\section*{Question}

I am modelling a via that consists of one multiwalled carbon nanotube, with every shell contacted at both ends. The shells are a distance $s$ apart, a shell of diameter $d$ has $ad$ conducting channels, and its mean free path is $Kd$. For a tube of length $L$ I would like to replace the sum over shells by the closed expression
\begin{equation*}
G=\frac{e^2a}{hs}\left[\frac{d^2}{2}-bd+b^2\ln(d+b)\right]_{\text{inner}}^{\text{outer}},
\qquad b=\frac{L}{K}.
\end{equation*}
How does this follow from transport in a single shell? Why is the prefactor $e^2/h$ and not $2e^2/h$, what is meant by the logarithm of a length, which diameters belong in the limits, and how far is the integral from the sum? Finally, what does it give for a tube 30 nm in diameter in a via 200 nm tall?

\section*{Answer}

The conductance of a shell is the product of $2e^2/h$, its number of channels and its transmission. The closed expression is the integral of this product over the diameter, with one shell for every $2s$ of diameter. I derive the three factors first, then do the integral and bound its difference from the sum.

Throughout, $e>0$ is the elementary charge, $h=2\pi\hbar$ is Planck's constant and $T$ is the temperature. A \emph{channel} is a one-dimensional subband together with both of its spin states. Subbands that belong to different valleys count as different channels.

\subsection*{1. Premises}

\begin{enumerate}
\item \textbf{Geometry.} The tube consists of $n$ coaxial cylindrical shells, each of length $L$ between the electrodes. Neighbouring radii differ by $s$, so neighbouring diameters differ by $2s$:
\begin{equation}
d_j=d_{\mathrm{in}}+2sj,\qquad j=0,1,\dots,n-1.
\label{eq:shells}
\end{equation}
The innermost shell has $d_{\mathrm{in}}>s$, and the outermost has $d_{\mathrm{out}}=d_{\mathrm{in}}+2s(n-1)$.

\item \textbf{Full contact.} Every shell is joined to both electrodes. Each electrode is a reservoir in equilibrium: it fills the states that leave it according to its own Fermi function, and it absorbs arriving electrons without reflection. No electron passes from one shell to another inside the tube.

\item \textbf{Scattering.} The electrons are independent and are described by occupation probabilities, with no interference between scattering events. Scattering is elastic and reverses the direction of motion within a channel, with probability $\mathrm{d}z/\lambda$ in an axial distance $\mathrm{d}z$. This defines the mean free path $\lambda$. It has the same value for all channels and energies of a shell, and
\begin{equation}
\lambda(d)=Kd,
\label{eq:mfp}
\end{equation}
with one dimensionless constant $K$ for the whole tube.

\item \textbf{Channels.} The thermally averaged number of channels of a shell is
\begin{equation}
N(d)=ad,
\label{eq:channels}
\end{equation}
with one constant $a$, an inverse length, for the whole tube. Section 4 obtains this law, and a formula for $a$, from a band model.

\item \textbf{Small bias.} The state is steady, the temperature is uniform, and the conductance is the ratio of current to voltage in the limit of zero voltage.
\end{enumerate}

\subsection*{2. Transmission of one channel}

Put electrode 1 at $z=0$ and electrode 2 at $z=L$, with Fermi functions $f_1(E)$ and $f_2(E)$. In one channel and at one energy $E$, let $p_+(z)$ be the occupation of the state moving towards larger $z$, and $p_-(z)$ that of the state moving the other way.

Scattering from $+$ to $-$ needs a filled initial state and an empty final state, so its rate is proportional to $p_+(1-p_-)$. The reverse process has a rate proportional to $p_-(1-p_+)$, with the same coefficient. The products $p_+p_-$ cancel in the difference, which leaves a net rate proportional to $p_+-p_-$. The forward movers lose this amount as they advance along $+z$, and the backward movers gain it as they advance along $-z$:
\begin{equation}
\frac{\mathrm{d}p_+}{\mathrm{d}z}=-\frac{p_+-p_-}{\lambda},
\qquad
-\frac{\mathrm{d}p_-}{\mathrm{d}z}=+\frac{p_+-p_-}{\lambda}.
\label{eq:kinetic}
\end{equation}
Premise 2 supplies the boundary conditions $p_+(0)=f_1$ and $p_-(L)=f_2$.

Adding the two equations shows that $\Delta=p_+-p_-$ does not depend on $z$. The first equation then has a constant right-hand side and integrates to
\begin{equation}
p_+(z)=f_1-\Delta\,\frac{z}{\lambda}.
\end{equation}
Evaluate $\Delta$ at $z=L$, where $p_-$ is known:
\begin{equation}
\Delta=p_+(L)-f_2=f_1-f_2-\Delta\,\frac{L}{\lambda}.
\end{equation}
Solving for $\Delta$ gives
\begin{equation}
\Delta=\mathcal{T}\,(f_1-f_2),
\qquad
\mathcal{T}=\frac{\lambda}{\lambda+L}.
\label{eq:trans}
\end{equation}
With $f_1=1$ and $f_2=0$ we have $p_+(L)=\mathcal{T}$, so $\mathcal{T}$ is the probability that an electron injected at one end leaves at the other.

\subsection*{3. Conductance of one shell}

A channel has $\mathrm{d}k/2\pi$ states per unit length and per spin in an interval $\mathrm{d}k$ of axial wave number, and each moves with speed $|\mathrm{d}E/\mathrm{d}k|/\hbar$. The product of the two is $\mathrm{d}E/h$, whatever the dispersion. With two spin states, the net number of electrons that one channel carries from electrode 1 to electrode 2 per unit time in the interval $\mathrm{d}E$ is therefore $(2/h)\,\Delta\,\mathrm{d}E$.

Let $M(E)$ be the number of channels of the shell that propagate at energy $E$. Make electrode 2 positive by $V$ with respect to electrode 1, so that the electrochemical potentials are $\mu_1=\mu+eV/2$ and $\mu_2=\mu-eV/2$. Count the electric current $I$ as positive from 2 to 1, opposite to the flow of electrons. Summing over channels and energies gives the Landauer formula,
\begin{equation}
I=\frac{2e}{h}\int M(E)\,\mathcal{T}\,\bigl[f_1(E)-f_2(E)\bigr]\,\mathrm{d}E .
\end{equation}
To first order in $V$, the difference of Fermi functions is $eV(-\partial f/\partial E)$, where
\begin{equation}
f(E)=\frac{1}{1+\exp[(E-\mu)/k_BT]}.
\end{equation}
By premise 3 the transmission does not depend on energy and comes out of the integral. The shell conductance $g=I/V$ is then
\begin{equation}
g=\frac{2e^2}{h}\,N\,\mathcal{T},
\qquad
N=\int M(E)\left(-\frac{\partial f}{\partial E}\right)\mathrm{d}E .
\label{eq:landauer}
\end{equation}
This defines the $N$ of premise 4. It is an average of integers with a weight of unit area, so it need not be an integer itself.

Now insert \eqref{eq:mfp} into \eqref{eq:trans} and divide numerator and denominator by $K$:
\begin{equation}
\mathcal{T}(d)=\frac{Kd}{Kd+L}=\frac{d}{d+b},
\qquad b=\frac{L}{K}.
\end{equation}
The length $b$ is thus the diameter of a shell whose mean free path equals $L$. Wider shells transmit more than half of the injected electrons, and narrower shells less than half. Together with \eqref{eq:channels} this gives
\begin{equation}
g(d)=\frac{2e^2}{h}\,a\,\varphi(d),
\qquad
\varphi(d)=\frac{d^2}{d+b}.
\label{eq:shell}
\end{equation}

\subsection*{4. A band model that gives $N=ad$}

Model a shell as a rolled sheet with two valleys. Each has the conical dispersion $E=\pm\hbar v|\mathbf{k}|$, where $v$ is a constant speed, $\mathbf{k}$ is measured from the centre of the valley and $E$ from the apex of the cone. Take $v$ and $\mu$ to be the same in all shells.

Periodicity around the circumference $\pi d$ spaces the allowed transverse wave numbers by $2\pi/(\pi d)=2/d$. In the model they are $2(m+\nu)/d$ in one valley and $2(m-\nu)/d$ in the other, with $m$ an integer. The offset is $\nu=0$ for a metallic shell and $\nu=\pm1/3$ for a semiconducting one. Replacing $m$ by $-m$ shows that the two valleys have the same subband edges, at $E=\pm\varepsilon_m$ with
\begin{equation}
\varepsilon_m=\frac{2\hbar v}{d}\,|m+\nu| .
\end{equation}
Each $m$ contributes one channel per valley when $|E|>\varepsilon_m$. Integrating $-\partial f/\partial E$ over the two ranges $E>\varepsilon_m$ and $E<-\varepsilon_m$ in \eqref{eq:landauer} gives the discrete count
\begin{equation}
N_\nu(d)=2\sum_{m=-\infty}^{\infty}\bigl[f(\varepsilon_m)+1-f(-\varepsilon_m)\bigr].
\label{eq:discrete}
\end{equation}

The condition $|E|>\varepsilon_m$ confines $m$ to an interval of length $|E|d/\hbar v$. Premise 4 amounts to replacing the number of integers in this interval by its length, which is the same as averaging the count over an offset $\nu$ spread uniformly between $-1/2$ and $1/2$. With both valleys, the smoothed count is
\begin{equation}
M(E)=\frac{2|E|\,d}{\hbar v}.
\label{eq:smooth}
\end{equation}
Its thermal average requires the average of $|E|$. Split the integral at $E=0$ and integrate by parts, using $-f$ as the antiderivative of $-\partial f/\partial E$ for $E>0$ and $1-f$ for $E<0$. The boundary terms vanish, and
\begin{equation}
\begin{aligned}
\int|E|\left(-\frac{\partial f}{\partial E}\right)\mathrm{d}E
&=\int_0^\infty f\,\mathrm{d}E+\int_{-\infty}^0(1-f)\,\mathrm{d}E\\
&=k_BT\ln\bigl(1+e^{\mu/k_BT}\bigr)+k_BT\ln\bigl(1+e^{-\mu/k_BT}\bigr).
\end{aligned}
\end{equation}
The identity $(1+e^x)(1+e^{-x})=4\cosh^2(x/2)$ combines the two logarithms. The result is $N=ad$ with
\begin{equation}
a=\frac{4k_BT}{\hbar v}\,\ln\!\left(2\cosh\frac{\mu}{2k_BT}\right).
\label{eq:a}
\end{equation}
For a neutral shell, $\mu=0$, this is $a=4k_BT\ln2/\hbar v$. Sections 5 to 7 use the proportionality $N=ad$ and hold for any positive value of $a$.

\subsection*{5. From the sum to the closed formula}

By premise 2 all shells see the same voltage and exchange no current, so their conductances add:
\begin{equation}
G_\Sigma=\sum_{j=0}^{n-1}g(d_j)=\frac{2e^2a}{h}\sum_{j=0}^{n-1}\varphi(d_j).
\label{eq:sum}
\end{equation}
Assign to shell $j$ the cell of diameters from $d_j-s$ to $d_j+s$, which is an annulus of radial thickness $s$ centred on the shell. By \eqref{eq:shells} these cells join without gaps or overlaps. Together they fill the range between
\begin{equation}
d_1=d_{\mathrm{in}}-s
\qquad\text{and}\qquad
d_2=d_{\mathrm{out}}+s .
\label{eq:limits}
\end{equation}
From here on, $d_1$ and $d_2$ denote these inner and outer diameters of the tube wall, and $d_j$ with a running index denotes a shell. Their difference is $d_2-d_1=2sn$.

The step from sum to integral replaces the value of $\varphi$ at the centre of each cell by its mean over that cell,
\begin{equation}
\varphi(d_j)\;\longrightarrow\;\frac{1}{2s}\int_{d_j-s}^{d_j+s}\varphi(u)\,\mathrm{d}u .
\label{eq:cell}
\end{equation}
The integrals over adjacent cells combine into one, and \eqref{eq:sum} becomes
\begin{equation}
G=\frac{2e^2a}{h}\,\frac{1}{2s}\int_{d_1}^{d_2}\varphi(u)\,\mathrm{d}u
=\frac{e^2a}{hs}\int_{d_1}^{d_2}\frac{u^2}{u+b}\,\mathrm{d}u .
\label{eq:integral}
\end{equation}
This settles the prefactor: the factor of two from spin cancels against the factor of two in the diameter step.

To integrate, write $u^2=(u+b)(u-b)+b^2$, so that
\begin{equation}
\varphi(u)=u-b+\frac{b^2}{u+b}.
\label{eq:divide}
\end{equation}
Term by term, an antiderivative is
\begin{equation}
\Phi(u)=\frac{u^2}{2}-bu+b^2\ln\frac{u+b}{\ell},
\label{eq:anti}
\end{equation}
where $\ell$ is any fixed length. Changing $\ell$ adds a constant to $\Phi$, and the constant drops out of $\Phi(d_2)-\Phi(d_1)$. The $\ln(d+b)$ of the question may therefore be evaluated in any unit, provided that the same unit is used at both limits. The result is
\begin{equation}
\boxed{\,G=\frac{e^2a}{hs}\left[\frac{d_2^2-d_1^2}{2}-b\,(d_2-d_1)+b^2\ln\frac{d_2+b}{d_1+b}\right],\quad b=\frac{L}{K}.\,}
\label{eq:result}
\end{equation}
The bracket is an area and $a/s$ is an inverse area, so $G$ has the dimension of $e^2/h$, a conductance. The formula rests on premises 1 to 5 and on the replacement \eqref{eq:cell}.

\subsection*{6. How far the integral is from the sum}

Let $\delta_j$ be the cell mean in \eqref{eq:cell} minus the central value $\varphi(d_j)$. The linear part $u-b$ of \eqref{eq:divide} has a mean equal to its central value and contributes nothing to $\delta_j$. The remaining part gives
\begin{equation}
\delta_j=\frac{b^2}{2s}\ln\frac{d_j+b+s}{d_j+b-s}-\frac{b^2}{d_j+b}
=\frac{b^2}{s}\bigl(\operatorname{artanh}y_j-y_j\bigr),
\label{eq:delta}
\end{equation}
where $y_j=s/(d_j+b)$. Premise 1 ensures $0<y_j<1$, so the power series of the inverse hyperbolic tangent converges. All its terms are positive, and beyond the linear term no coefficient exceeds $1/3$. Comparison with a geometric series gives
\begin{equation}
0<\operatorname{artanh}y-y=\frac{y^3}{3}+\frac{y^5}{5}+\dots<\frac{y^3}{3(1-y^2)} .
\end{equation}
Divide \eqref{eq:delta} by $\varphi(d_j)=d_j^2y_j/s$. For $b>0$,
\begin{equation}
0<\frac{\delta_j}{\varphi(d_j)}<\frac{s^2}{3d_j^2}\,\frac{b^2}{(d_j+b)^2-s^2}<\frac{s^2}{3d_j^2}.
\end{equation}
The last step uses $d_j>s$, which makes the denominator $(d_j+b)^2-s^2$ larger than $b^2$.

The relative error of the total is the average of these ratios with the positive weights $\varphi(d_j)$, and the bound on them is largest for the innermost shell. Hence
\begin{equation}
0<\frac{G-G_\Sigma}{G_\Sigma}<\frac{s^2}{3d_{\mathrm{in}}^2}.
\label{eq:bound}
\end{equation}
The closed formula lies above the shell sum, by a fraction that is bounded independently of $L$, $K$, $a$ and the number of shells.

This bound depends on the choice of limits in \eqref{eq:limits}. Integrating from $d_{\mathrm{in}}$ to $d_{\mathrm{out}}$ instead omits half a cell at each end and gives a smaller conductance. At $b=0$ the ratio of the two versions is
\begin{equation}
\frac{d_{\mathrm{out}}^2-d_{\mathrm{in}}^2}{d_2^2-d_1^2}
=\frac{d_{\mathrm{out}}-d_{\mathrm{in}}}{d_2-d_1}=\frac{n-1}{n},
\end{equation}
because $d_1+d_2=d_{\mathrm{in}}+d_{\mathrm{out}}$. In that case the narrower limits lose the fraction $1/n$ of the conductance.

\subsection*{7. Dependence on length}

\textbf{Short tube.} As $b\to0$ the second and third terms in \eqref{eq:result} vanish, leaving the ballistic conductance
\begin{equation}
G_B=\frac{e^2a}{2hs}\,(d_2^2-d_1^2)=\frac{2e^2}{h}\,na\bar d,
\qquad \bar d=\frac{d_1+d_2}{2}.
\label{eq:ballistic}
\end{equation}
The second form follows from $d_2-d_1=2sn$. Since $na\bar d$ is the total number of channels, each channel contributes $2e^2/h$. The resistance $R_B=1/G_B$ remains even though the contacts do not reflect.

\textbf{Long tube.} For $b>d_2$, choose $\ell=b$ in \eqref{eq:anti} and expand the logarithm:
\begin{equation}
b^2\ln\left(1+\frac{u}{b}\right)=bu-\frac{u^2}{2}+\frac{u^3}{3b}-\frac{u^4}{4b^2}+\dots
\end{equation}
The first two terms cancel the polynomial part of $\Phi$. The leading term that survives as $b\to\infty$ gives the diffusive conductance
\begin{equation}
G_D=\frac{e^2aK}{3hsL}\,(d_2^3-d_1^3),
\label{eq:diffusive}
\end{equation}
so that the resistance $R_D=1/G_D$ is proportional to the length.

\textbf{Any length.} Let $\langle\dots\rangle$ be the average over the wall with the normalised weight $2u/(d_2^2-d_1^2)$, which is the distribution of channels over diameter. Then \eqref{eq:integral} reads
\begin{equation}
G=G_B\left\langle\frac{u}{u+b}\right\rangle ,
\end{equation}
and direct integration gives the two moments
\begin{equation}
d_w\equiv\langle u\rangle=\frac{2}{3}\,\frac{d_2^3-d_1^3}{d_2^2-d_1^2},
\qquad
\left\langle\frac1u\right\rangle=\frac{1}{\bar d}.
\end{equation}
The transmission $u/(u+b)$ is a concave function of $u$, so by Jensen's inequality its average is at most $d_w/(d_w+b)$. Written as $1/(1+b/u)$, it is a convex function of $1/u$, so its average is at least $1/(1+b/\bar d)$. For the resistance $R=1/G$ these two statements become
\begin{equation}
R_B\left(1+\frac{b}{d_w}\right)\le R\le R_B\left(1+\frac{b}{\bar d}\right).
\label{eq:jensen}
\end{equation}
By \eqref{eq:ballistic} and \eqref{eq:diffusive}, $R_Bb/d_w=R_D$. The lower bound is therefore $R_B+R_D$: adding the ballistic and diffusive resistances of the whole tube in series cannot overestimate $R$. The ratio of the upper bound to the lower one stays below
\begin{equation}
\frac{d_w}{\bar d}=1+\frac{1}{3}\left(\frac{d_2-d_1}{d_2+d_1}\right)^2
\end{equation}
at every length.

\textbf{Effective resistivity.} Refer the resistance to the full footprint $A=\pi d_2^2/4$, hollow core included, and define $\rho_{\mathrm{eff}}=RA/L$. By \eqref{eq:integral}, $GL$ is proportional to the integral of $bu^2/(u+b)$, and this integrand increases with $b$ at every $u$. Consequently $\rho_{\mathrm{eff}}$ falls monotonically as the tube gets longer, towards
\begin{equation}
\rho_\infty=\frac{R_DA}{L}=\frac{3hsA}{e^2aK\,(d_2^3-d_1^3)}.
\label{eq:rho}
\end{equation}

\subsection*{8. Numerical illustration: the via}

Take an outermost shell of diameter $d_{\mathrm{out}}=$ 30 nm, a height $L=$ 200 nm and a temperature of 300 K. The remaining inputs are assumed parameters of a model tube: $n=$ 23 shells, a spacing $s=$ 0.34 nm, a band speed $v=$ 10⁶ m/s, neutral shells with $\mu=$ 0 eV, and $K=$ 20. All results below belong to this model.

The innermost shell has $d_{\mathrm{in}}=$ 15.04 nm, so the wall extends from $d_1=$ 14.70 nm to $d_2=$ 30.34 nm. Equation \eqref{eq:a} gives $a=$ 0.109 nm$^{-1}$, and $b=L/K=$ 10 nm. The innermost, middle and outermost shells then have the following properties.

\begin{center}
\begin{tabular}{lccccc}
shell & $d$ (nm) & $N$ & $\lambda$ (nm) & $\mathcal{T}$ & $g$ (mS)\\
\hline
innermost & 15.04 & 1.64 & 301 & 0.601 & 0.0762\\
middle & 22.52 & 2.45 & 450 & 0.692 & 0.132\\
outermost & 30.00 & 3.27 & 600 & 0.750 & 0.190
\end{tabular}
\end{center}

The prefactor in \eqref{eq:result} is $e^2a/hs=$ 0.01241 mS/nm$^2$. In the bracket, the quadratic term is 352.2 nm$^2$, the linear term to be subtracted is 156.4 nm$^2$, and the logarithmic term is 49.1 nm$^2$. They combine to 244.9 nm$^2$, so that the conductance is $G=$ 3.038 mS and the resistance is $R=$ 329.1 $\Omega$.

Adding the shells one by one with \eqref{eq:sum} gives a value that $G$ exceeds by the fraction 8.1 × 10⁻⁶, within the bound 1.7 × 10⁻⁴ of \eqref{eq:bound}. Integrating between $d_{\mathrm{in}}$ and $d_{\mathrm{out}}$ instead gives 2.905 mS, which is 4.4\% below the sum.

The effect of smoothing the channel count is a separate matter, and follows from using \eqref{eq:discrete} in place of $ad$ in the shell sum. The conductance is then 3.55 mS if all shells are metallic and 2.86 mS if all are semiconducting. If the three values of $\nu$ are assumed equally likely for each shell, the mean conductance is 3.09 mS, which is 1.7\% above the closed formula.

The tube has $na\bar d=$ 56.4 channels in all, which gives $R_B=$ 228.8 $\Omega$, and its diffusive resistance is $R_D=$ 97.7 $\Omega$. The inequalities \eqref{eq:jensen} place $R$ between 326.5 $\Omega$ and 330.4 $\Omega$, in agreement with the value above. The effective resistivity is 1.19 × 10⁻⁶ $\Omega\,$m, or 3.37 times the long-tube limit \eqref{eq:rho} of 3.53 × 10⁻⁷ $\Omega\,$m. Of the 329 $\Omega$ of this model via, 70\% is set by the finite number of channels and would remain if all scattering inside the tube were removed.

The length $L$ is varied in the plot, with the same 23 shells, $K=$ 20 and $T=$ 300 K, to show the resistance passing from the ballistic plateau $R_B$ to the diffusive line $R_D\propto L$. The two limits cross at $L=Kd_w=$ 469 nm, so the via of height 200 nm lies on the ballistic side. The series sum $R_B+R_D$ almost coincides with the closed formula, which by \eqref{eq:jensen} exceeds it by less than 4.02\% at every length.

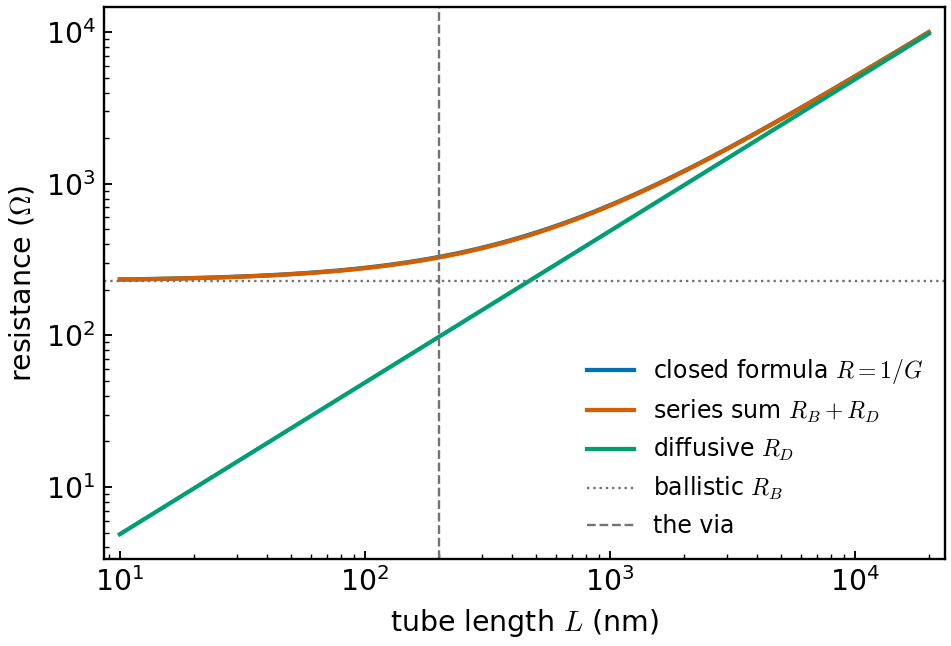

